**Position signal from the plus and minus orders of an alignment mark**

**1. Result**

A mark of period p is displaced along x by X. Its diffraction orders +m and −m, with m a positive integer, are superposed on one detector. The detected intensity is

I(X) = I₀ [1 + V cos(4πmX/p − δ)], (1)

I₀ = |A₊|² + |A₋|², V = 2|A₊||A₋|/I₀, δ = arg A₊ − arg A₋.

Here A₊ and A₋ are the complex amplitudes of the two orders at the detector when X = 0. The signal has the period p/(2m) in X. A phase error Δφ, added to order +m relative to order −m, moves the aligned position by

ΔX = p Δφ/(4πm). (2)

For a damascene mark whose copper lines fill half the period and have a tilted surface, the phase δ follows for odd m from the reflection amplitudes and the tilt:

tan δ = 2ρ_C ρ_D ε C sin ψ / [ρ_C² C² + ρ_D² (1 − ε²) − 2ρ_C ρ_D C cos ψ], (3)

ε = 4H/(mλ), C = cos(2πH/λ).

H is the height difference between the two edges of a copper line, positive if the edge at larger x is higher. λ is the wavelength. ρ_C and ρ_D are the moduli of the reflection amplitudes of copper and dielectric, and ψ is the phase of the copper amplitude minus that of the dielectric amplitude. Formula (3) gives δ between −π/2 and π/2 when its denominator is positive and |ε| < 1.

**2. Premises and conventions**

(a) Fields are scalar and monochromatic, with the time factor exp(−iωt). Intensity means the squared modulus of the complex amplitude.

(b) The mark is periodic in x without end. A plane wave at normal incidence, fixed to the tool, illuminates it from a medium of index 1.

(c) X is the displacement of the mark towards +x. At X = 0 the chosen centre of the mark lies at the tool's origin.

(d) A filter passes the orders +m and −m alone. The optics multiply them by complex factors t₊ and t₋ that do not depend on X, and superpose them mutually coherent, in the same polarisation and with coincident wavefronts.

(e) Both orders propagate, which requires mλ/p < 1, and both reach the detector with nonzero amplitude.

(f) The aligned position is the value of X at one designated maximum of I(X). This maximum is followed continuously when a phase error is introduced.

Premises (a) to (f) suffice for (1) and (2). Formula (3) needs the additional mark model of section 6.

**3. Phase of a displaced order**

Let U₀(x) be the reflected field on a reference plane parallel to the mark when X = 0. It has the period p, so it has the Fourier series

U₀(x) = Σₙ cₙ exp(2πinx/p), cₙ = (1/p) ∫ U₀(x) exp(−2πinx/p) dx,

with the integral taken over one period. The term n is the diffraction order n. With the stated time factor, a positive n travels towards +x.

At normal incidence the illuminating field does not vary with x. Displacing the mark therefore displaces the whole reflected field with it:

U_X(x) = U₀(x − X) = Σₙ cₙ exp(−2πinX/p) exp(2πinx/p).

Order n thus acquires the factor exp(−2πinX/p). With q = 2πm/p, the factors of orders +m and −m are exp(−iqX) and exp(+iqX). Their phases move in opposite directions as the mark moves.

**4. Interference and aligned position**

Set A₊ = t₊c₊ and A₋ = t₋c₋, where c₊ and c₋ are the coefficients of orders +m and −m. By premise (d) the amplitude on the detector is

A(X) = A₊ exp(−iqX) + A₋ exp(iqX).

Its squared modulus is

|A(X)|² = |A₊|² + |A₋|² + 2 Re[A₊ A₋* exp(−2iqX)].

Since A₊A₋* = |A₊||A₋| exp(iδ), the last term equals

2|A₊||A₋| cos(δ − 2qX) = 2|A₊||A₋| cos(2qX − δ).

Inserting 2q = 4πm/p and taking out I₀ gives (1). The inequality (|A₊| − |A₋|)² ≥ 0 shows that V ≤ 1, with equality for equal moduli.

The cosine repeats when 4πmX/p grows by 2π, hence when X grows by p/(2m). Because V > 0, the maxima lie where the argument of the cosine is a multiple of 2π:

X_N = p(δ + 2πN)/(4πm), N an integer. (4)

A phase error changes δ to δ + Δφ. The designated maximum keeps its N, so subtracting its old position from its new one gives (2). The modulus of neither order enters (4), so a change of the moduli alone leaves the aligned position in place.

Three consequences follow.

- **Path error.** If order +m travels an extra length ΔL in a medium of index 1, then Δφ = 2πΔL/λ, and (2) becomes ΔX = pΔL/(2mλ).
- **Order number.** For a fixed p and a fixed Δφ, the shift is inversely proportional to m.
- **Ambiguity.** Adjacent maxima are p/(2m) apart. A prior estimate of the designated maximum identifies it as the nearest one if the estimate errs by less than p/(4m).

**5. Sign when fringes are observed in space**

The same two orders may instead be recombined into an upright image at unit magnification. At the image coordinate x the amplitude is then

A₊ exp[iq(x − X)] + A₋ exp[−iq(x − X)],

and the same multiplication gives the intensity

I₀ {1 + V cos[4πm(x − X)/p + δ]}.

At fixed X the phase error moves a fringe by −pΔφ/(4πm) in x. To bring this fringe back to its former place, the mark must be displaced by +pΔφ/(4πm). The two signs describe the same error: (2) refers to the displacement of the mark, not to that of a fringe at a fixed mark.

**6. Phase from a tilted copper surface**

If U₀(−x) = U₀(x), the substitution x → −x in the Fourier integral gives c₊ = c₋. The mark then contributes nothing to δ, and what remains is arg t₊ − arg t₋. A tilted copper surface removes this symmetry.

*Mark model.* At X = 0 a copper line occupies −p/4 < x < p/4, and dielectric fills the rest of the period. Each point of the reference plane receives the field reflected locally. The dielectric gives the constant amplitude r_D. The copper surface has the height h(x) = 2Hx/p, which changes by H across the line. Its mean level is included in the phase of the amplitude r_C. The optics are balanced, t₊ = t₋.

*Surface phase.* Let k = 2π/λ, and let z point away from the mark. The incident wave is exp(−ikz) and the reflected wave is B exp(ikz). At z = h the reflected wave equals r_C times the incident wave, so

B exp(ikh) = r_C exp(−ikh), hence B = r_C exp(−2ikh).

Over copper the field is therefore r_C exp(−iκx), with κ = 4kH/p = 8πH/(λp).

*Fourier coefficients.* Write the field as r_D over the whole period, plus r_C exp(−iκx) − r_D over the line. The first part has no coefficient at n = ±m, because m is not zero. The second part gives

c± = (1/p)[r_C S(q ± κ) − r_D S(q)],

S(g) = ∫ exp(−igx) dx from −p/4 to p/4 = 2 sin(gp/4)/g.

For order −m the integral over copper is S(−q + κ), which equals S(q − κ) because S is even.

For odd m, qp/4 = mπ/2. Its cosine is zero and its sine is σ = +1 or −1. The addition theorem gives

sin[(q ± κ)p/4] = σ cos(κp/4) = σC,

since κp/4 = 2πH/λ. Furthermore κ/q = 4H/(mλ) = ε. With qp = 2πm the coefficients become

c± = (σ/πm)[r_C C/(1 ± ε) − r_D]. (5)

*Phase difference.* Balanced optics leave δ = arg(c₊c₋*). From (5), with r_C r_D* = ρ_Cρ_D exp(iψ), the product c₊c₋* is the positive factor 1/(πm)² times

ρ_C²C²/(1 − ε²) + ρ_D² − ρ_Cρ_D C [exp(iψ)/(1 + ε) + exp(−iψ)/(1 − ε)].

Multiplication by 1 − ε², which is positive for |ε| < 1, leaves the phase unchanged. The result has

real part: ρ_C²C² + ρ_D²(1 − ε²) − 2ρ_Cρ_D C cos ψ,

imaginary part: 2ρ_Cρ_D ε C sin ψ.

Their quotient is tan δ, which proves (3). A positive real part places δ between −π/2 and π/2.

If ρ_C = 0, ρ_D = 0 or sin ψ = 0, the imaginary part vanishes. For |ε| < 1 and a positive real part, δ is then zero, and the tilt produces no shift of the aligned position.

**7. Numerical illustration: seventh order of a copper damascene mark**

Take a mark of period p = 16000 nm, read in order m = 7 at λ = 633 nm. Copper lines fill half the period. The assumed model parameters are an edge-to-edge height difference H = 10 nm, reflection moduli ρ_C = 0.9 and ρ_D = 0.4, and a relative phase ψ = 1 rad. The resulting shift belongs to this model mark.

The sine of the diffraction angle is mλ/p = 0.277, so the seventh orders propagate. The signal period is

p/(2m) = 1140 nm.

The tilt parameters are ε = 0.00903 and C = 0.99508. In (3) the numerator is 0.00544 and the denominator is 0.575, which is positive. Hence

δ = 0.00947 rad.

With the designated maximum N = 0, equation (4) gives the displacement of the aligned position from that of the untilted mark:

ΔX = pδ/(4πm) = **1.72 nm**.

The positive sign means that the signal peaks when the centre of the copper line lies on the +x side of the tool's origin, the side towards which the copper surface rises.

The shift caused by the tilt changes sign with the relative phase ψ. The figure shows ΔX against ψ for the orders m = 3, 5 and 7, with p = 16000 nm, λ = 633 nm, H = 10 nm, ρ_C = 0.9 and ρ_D = 0.4 held fixed. At any ψ where the shift is not zero, it is smaller in magnitude for the higher order.

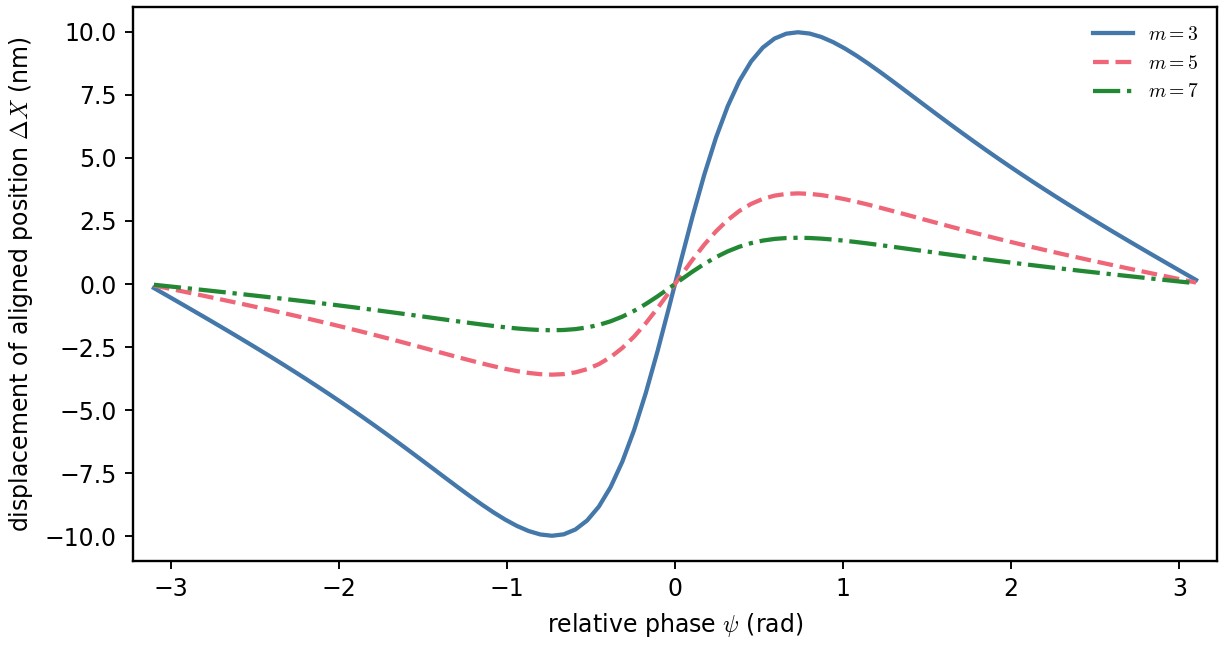

